# Limits and scaling of the Peierls gap

## The model and its coupling constant

**Lecturer:** Take a ring of $N$ carbon sites, $N$ even, with one π orbital and one π electron per site. The orbitals are orthonormal, the electrons do not interact, the temperature is zero, and the nuclei are classical and at rest. Site $n$ is displaced by $u_n$ along the chain, whose length is fixed. The Su–Schrieffer–Heeger Hamiltonian is

$$H=-\sum_{n,s}\big[t_0-\alpha(u_{n+1}-u_n)\big]\big(c^\dagger_{n+1,s}c_{n,s}+\text{h.c.}\big)+\frac K2\sum_n(u_{n+1}-u_n)^2 .$$

Here $c_{n,s}$ removes an electron of spin $s$ from site $n$, and $t_0$, $\alpha$ and $K$ are positive. These linear and quadratic laws define the model at every displacement. We restrict the pattern to $u_n=(-1)^nu$ with $u\ge0$. The hoppings then alternate as $t_\pm=t_0\pm2\alpha u$, and the springs cost $2Ku^2$ per site. Until the last section, $N\to\infty$.

**Student:** Three constants and a lattice spacing make four parameters. Don't we need two limits for each?

**Lecturer:** The spacing does not occur in $H$. The other three have the dimensions energy, energy per length and energy per length squared, so they form one independent dimensionless group, $\lambda$. We also scale the displacement:

$$\lambda=\frac{2\alpha^2}{\pi t_0K},\qquad z=\frac{2\alpha u}{t_0}.$$

Each equilibrium energy per site is $t_0$ times a function of $\lambda$, and the equilibrium displacement is $t_0/\alpha$ times another. In these units small $\alpha$, large $K$ and large $t_0$ are the same limit.

**Student:** That leaves the functions undetermined.

**Lecturer:** The bands determine them. Let $\theta$ be the wave number times the mean spacing, with allowed values $\theta_j=2\pi j/N$, $j=0,\dots,N/2-1$. The Bloch matrix of the two-site cell has zero diagonal and off-diagonal modulus $|t_++t_-e^{2i\theta}|$, so

$$\varepsilon_\pm=\pm2t_0\,w(\theta),\qquad w=\sqrt{\cos^2\theta+z^2\sin^2\theta}.$$

For $z\le1$ the minimum of $w$ is $z$, at $\theta=\pi/2$, and the gap is

$$E_g=2\Delta=4t_0z=8\alpha u .$$

Filling the lower band with both spins gives $-(4t_0/N)\sum_jw(\theta_j)$ per site. The sum becomes an integral, and the total energy per site is

$$\frac EN=-\frac{4t_0}{\pi}\mathbf E(1-z^2)+2Ku^2=\frac{4t_0}{\pi}\left[-\mathbf E(1-z^2)+\frac{z^2}{4\lambda}\right],$$

where $\mathbf E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$ is the complete elliptic integral of the second kind. We call the equilibrium values $z_0$, $u_0$ and $\Delta_0$. The dimerisation energy $W$ is $E/N$ at $z=0$ minus $E/N$ at $z_0$.

**Student:** Gain and cost are both even in $u$. Why can't a stiff enough spring keep the chain uniform?

**Lecturer:** The slope of the square bracket is $z[1/(2\lambda)-G(z)]$, with

$$G(z)=\int_0^{\pi/2}\frac{\sin^2\theta}{w}\,d\theta .$$

This function falls monotonically to zero at large $z$. It diverges as $z\to0$, because the integrand becomes $\sin^2\theta/\cos\theta$. For every $\lambda>0$ the slope therefore starts negative and changes sign once, at the root of the gap equation

$$G(z_0)=\frac1{2\lambda}.$$

## Weak coupling

**Student:** Then let us expand the root in powers of $\lambda$.

**Lecturer:** Expand in $z$ first. With $L=\ln(4/z)$, the standard expansion of the elliptic integral about $m=1$ is

$$\mathbf E(1-z^2)=1+\frac{z^2}{2}\left(L-\frac12\right)+\frac{3z^4}{16}\left(L-\frac{13}{12}\right)+O(z^6L).$$

Its derivative with respect to $z$ is $zG$, so

$$G=L-1+z^2\left(\frac{3L}{4}-1\right)+O(z^4L).$$

Dropping the $z^2$ term gives the weak-coupling root $z_w$ and the half gap:

$$z_w=4e^{-1-1/(2\lambda)},\qquad \Delta_0\simeq8t_0\,e^{-1-1/(2\lambda)} .$$

Every derivative of this exponential vanishes as $\lambda\to0^+$, so your power series would be zero term by term.

**Student:** The term you dropped contains a growing logarithm. How large is its effect?

**Lecturer:** Keeping it gives $\ln(z_0/z_w)\simeq z_0^2(3L/4-1)$. On the right we insert $z_w$, for which $L=1+1/(2\lambda)$:

$$z_0\simeq z_w\left[1+z_w^2\left(\frac{3}{8\lambda}-\frac14\right)\right].$$

The expansion parameter is $z_w^2/\lambda$, which vanishes with $\lambda$. For the energy, eliminate $\lambda$ through the gap equation:

$$W=\frac{4t_0}{\pi}\left[\mathbf E(1-z_0^2)-1-\frac{z_0^2}{2}G(z_0)\right]\simeq\frac{\Delta_0^2}{4\pi t_0}\left[1-z_0^2\left(\frac34\ln\frac4{z_0}-\frac{19}{16}\right)\right].$$

**Student:** The electronic gain had a logarithm in its leading term, and $W$ has none.

**Lecturer:** The spring energy $t_0z_0^2/(\pi\lambda)$ cancels it. What remains at leading order is $t_0z_0^2/\pi$, the fraction $\lambda$ of the spring energy.

## Dimers and beyond

**Student:** At $z=1$ the hopping $t_-$ vanishes. Does that take infinite coupling?

**Lecturer:** There $w=1$ and $G=\pi/4$, so the chain separates into dimers at the finite coupling

$$\lambda_*=\frac2\pi,\qquad\text{that is,}\qquad\alpha^2=t_0K .$$

Near this point, expand $1/w$ in $m=1-z^2$ and integrate term by term. With $z=1-\eta$,

$$G\simeq\frac\pi4\left(1+\frac{3m}{8}+\frac{15m^2}{64}\right)\simeq\frac\pi4\left(1+\frac{3\eta}{4}+\frac{9\eta^2}{16}\right).$$

The last bracket begins a geometric series, so $\lambda/\lambda_*=1-3\eta/4+O(\eta^3)$. Through second order the root is thus a straight line in $\lambda$, which we call the dimer line:

$$z_d=1-\frac43\left(1-\frac\lambda{\lambda_*}\right).$$

At $\lambda_*$ the electrons contribute $-2t_0$ per site and the springs $t_0/2$. Because the energy is stationary in $z$, we have $dW/d\lambda=t_0z_0^2/(\pi\lambda^2)$, and to first order

$$W\simeq t_0\left[\frac32-\frac4\pi-\frac12\left(1-\frac\lambda{\lambda_*}\right)\right].$$

**Student:** And past $\lambda_*$, does the gap $8\alpha u$ keep growing?

**Lecturer:** That formula assumed $z\le1$. For $z>1$ the hopping $t_-$ is negative and the minimum of $w$ is 1, at $\theta=0$. The gap stays at $4t_0$.

The displacement still grows. Exchanging sine and cosine in the integral gives $\mathbf E(1-z^2)=z\,\mathbf E(1-z^{-2})$, so our small-$z$ expansion also covers large $z$:

$$\mathbf E(1-z^2)\simeq z+\frac{\ln4z-1/2}{2z}.$$

The gap equation becomes $z_0/(2\lambda)\simeq1-(\ln4z_0-3/2)/(2z_0^2)$. Inserting $z_0\simeq2\lambda$ in the correction terms yields

$$z_0\simeq2\lambda\left[1-\frac{\ln8\lambda-3/2}{8\lambda^2}\right],\qquad W\simeq\frac{4t_0}{\pi}\left[\lambda-1+\frac{\ln8\lambda-1/2}{4\lambda}\right].$$

In the original parameters, with $X=1+\pi t_0K/(4\alpha^2)$, the leading results are:

| Regime | $E_g$ | $u_0$ | $W$ |
|---|---|---|---|
| Small $\alpha$, large $K$ or large $t_0$ | $16t_0e^{-X}$ | $(2t_0/\alpha)e^{-X}$ | $(16t_0/\pi)e^{-2X}$ |
| $\alpha^2=t_0K$ | $4t_0$ | $t_0/(2\alpha)$ | $(3/2-4/\pi)t_0$ |
| Large $\alpha$, small $K$ or small $t_0$ | $4t_0$ | $2\alpha/(\pi K)$ | $8\alpha^2/(\pi^2K)$ |

## Crossovers and sensitivities

**Student:** Below $\lambda_*$ you now have an exponential and a straight line. Where does one hand over to the other?

**Lecturer:** Define the crossover $\lambda_\times$ by $z_w=z_d$. The slope of $z_w$ peaks at $\lambda=1/4$ with the value $32e^{-3}$, below the line's slope $2\pi/3$, so they cross once. The crossing is at $\lambda_\times=$ 0.268. There the gap equation gives $z_0=$ 0.243, and both approximations fall short by 6.7 %. The second boundary is $\lambda_*=$ 0.637, where the gap saturates.

The handover at $z_w=z_d$ shows when we plot both approximations against $\lambda$, together with the reduced gap $E_g/(4t_0)$ from the full gap equation, which depends on no other parameter. The gap follows the exponential below $\lambda_\times$ and approaches the dimer line above it. Beyond $\lambda_*$ it stays at $4t_0$, while the line keeps rising.

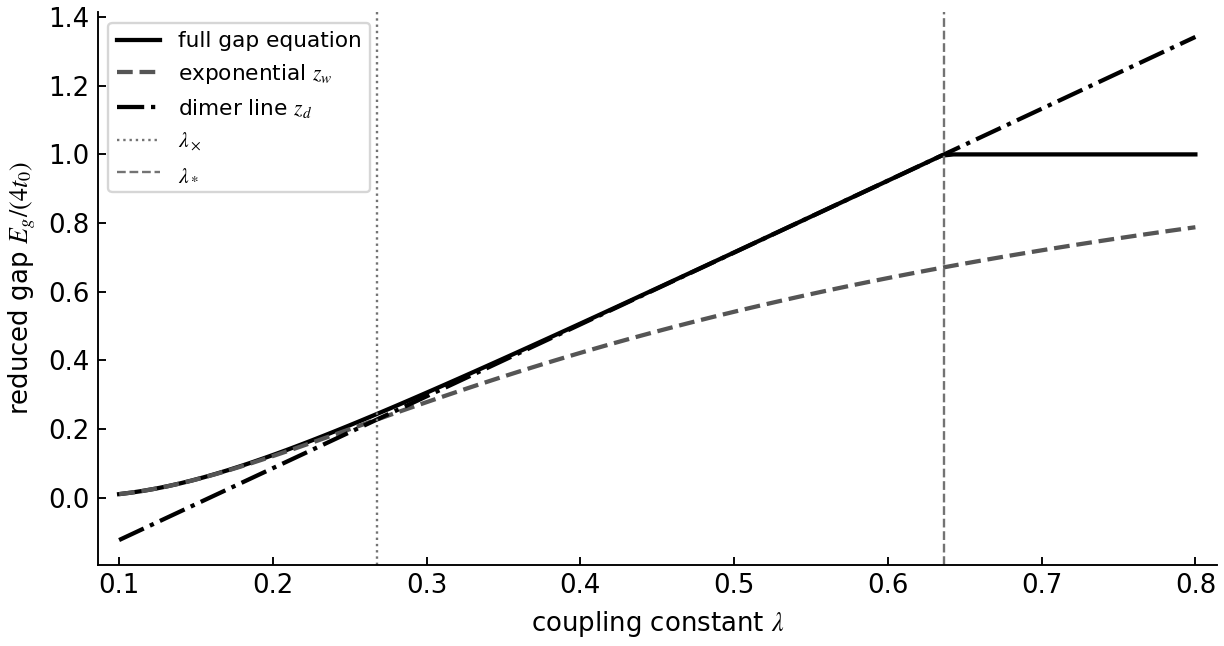

**Student:** The prefactor of the gap is $t_0$. Doesn't a wider band give a wider gap?

**Lecturer:** The coupling falls as $t_0$ rises, so we need $S=d\ln z_0/d\ln\lambda$. The gap equation gives $S=-G/(zG')$ at $z_0$, where

$$-zG'=\int_0^{\pi/2}\frac{\sin^2\theta}{w}\cdot\frac{z^2\sin^2\theta}{w^2}\,d\theta .$$

The second factor lies between 0 and 1, so $S>1$. Our expansions give $S\simeq1/(2\lambda)$ at weak coupling, $S=4/3$ at $\lambda_*$, and $S\to1$ at large $\lambda$. For $\lambda<\lambda_*$, differentiating $E_g=4t_0z_0$ gives

$$\frac{\partial\ln E_g}{\partial\ln\alpha}=2S,\qquad\frac{\partial\ln E_g}{\partial\ln K}=-S,\qquad\frac{\partial\ln E_g}{\partial\ln t_0}=1-S<0 .$$

At fixed $\alpha$ and $K$, the gap therefore rises as $4t_0$ up to $t_0=\alpha^2/K$ and falls beyond it. Its maximum is $4\alpha^2/K$.

## A chain fitted to the optical gap

**Student:** Which regime does a fit for trans-polyacetylene land in?

**Lecturer:** Take a model chain of that kind with a given optical gap of 1.8 eV, which we identify with the lowest vertical transition, $2\Delta_0$. Assume $t_0=$ 2.5 eV and $K=$ 20 eV/Å². The numbers that follow belong to this model.

The gap fixes $z_0=E_g/(4t_0)=$ 0.180. The gap equation then gives $\lambda=$ 0.233, so $\alpha=\sqrt{\pi t_0K\lambda/2}=$ 4.28 eV/Å and $u_0=E_g/(8\alpha)=$ 0.0526 Å. This coupling lies below $\lambda_\times$, on the exponential side. At this same $\lambda$ the approximations give:

| Approximation | Gap (eV) | Shortfall (%) |
|---|---|---|
| Exponential $z_w$ | 1.72 | 4.3 |
| Exponential with its first correction | 1.79 | 0.48 |
| Dimer line $z_d$ | 1.55 | 14 |

Per site, the electrons gain 135.4 meV and the springs cost 110.6 meV, leaving $W=$ 24.79 meV. The leading term $\Delta_0^2/(4\pi t_0)$ gives 25.78 meV, and its first correction brings that to 24.83 meV.

Here $S=$ 2.30, so the logarithmic derivatives of the gap with respect to $\alpha$, $K$ and $t_0$ are 4.60, −2.30 and −1.30. Varying one parameter with the other two held fixed, we reach the boundaries at these values:

| Parameter | Model chain | At $\lambda_\times$ | At $\lambda_*$ |
|---|---|---|---|
| $\alpha$ (eV/Å) | 4.28 | 4.58 | 7.07 |
| $K$ (eV/Å²) | 20 | 17.4 | 7.32 |
| $t_0$ (eV) | 2.5 | 2.18 | 0.915 |

**Student:** You fitted one number and assumed two. How much of this depends on the assumptions?

**Lecturer:** At fixed gap and $t_0$, the values of $z_0$, $\lambda$ and $W$ are independent of $K$, while $\alpha\propto K^{1/2}$ and $u_0\propto K^{-1/2}$. At fixed gap and weak coupling, $1/(2\lambda)\simeq\ln(16t_0/E_g)-1$, so the fitted coupling depends logarithmically on $t_0$, and $W$ scales as $1/t_0$. Assuming $t_0=$ 3 eV instead, the full equations give $\lambda=$ 0.216 and $W=$ 20.85 meV.

## Finite rings

**Student:** Your proof of dimerisation needed a divergent integral. A finite ring has a finite sum.

**Lecturer:** Then $G$ is replaced by

$$G_N(z)=\frac\pi N\sum_{j=0}^{N/2-1}\frac{\sin^2\theta_j}{w(\theta_j)},$$

which also falls with $z$. If $N$ is a multiple of 4, the point $\theta=\pi/2$ is allowed and contributes $\pi/(Nz)$, so the ring dimerises at every coupling. Let $B_N$ be the rest of $G_N$ at $z=0$. As $\lambda\to0$ at fixed $N$, the gap equation gives $z_0\simeq(2\pi\lambda/N)(1+2\lambda B_N)$, a power law in place of the exponential.

For $N=6,10,14,\dots$ your objection holds. There $G_N(0)$ is finite, and dimerisation requires $G_N(0)>1/(2\lambda)$.

**Student:** How large must such a ring be?

**Lecturer:** The values $|\cos\theta_j|$ are the values $\sin x_l$ with $x_l=(2l+1)\pi/N$, $l=0,\dots,N/2-1$. Hence

$$G_N(0)=\frac\pi N\sum_l(\csc x_l-\sin x_l).$$

For large $N$ we split this into three parts:

- The poles $1/x+1/(\pi-x)$ of the cosecant give $\sum_l(l+1/2)^{-1}\simeq\ln2N+\gamma+1/(6N^2)$, with $\gamma$ Euler's constant.
- The smooth remainder of the cosecant gives $\ln(2/\pi)+\pi^2/(36N^2)-1/(6N^2)$, by the midpoint Euler–Maclaurin formula.
- The sine gives $-(\pi/N)/\sin(\pi/N)\simeq-1-\pi^2/(6N^2)$.

Together,

$$G_N(0)\simeq\ln\frac{4N}{\pi}+\gamma-1-\frac{5\pi^2}{36N^2}.$$

Dropping the last term and equating to $1/(2\lambda)$ gives the crossover size

$$N_c\simeq\frac{\pi e^{-\gamma}}{z_w},$$

which grows exponentially as the coupling weakens. For the fitted chain, $N_c\simeq$ 10.2. The finite sums for $N=6$, 10 and 14 are 1.57, 2.11 and 2.45, against $1/(2\lambda)=$ 2.15. With these parameters the model rings of 6 and 10 sites stay uniform, and the ring of 14 sites dimerises.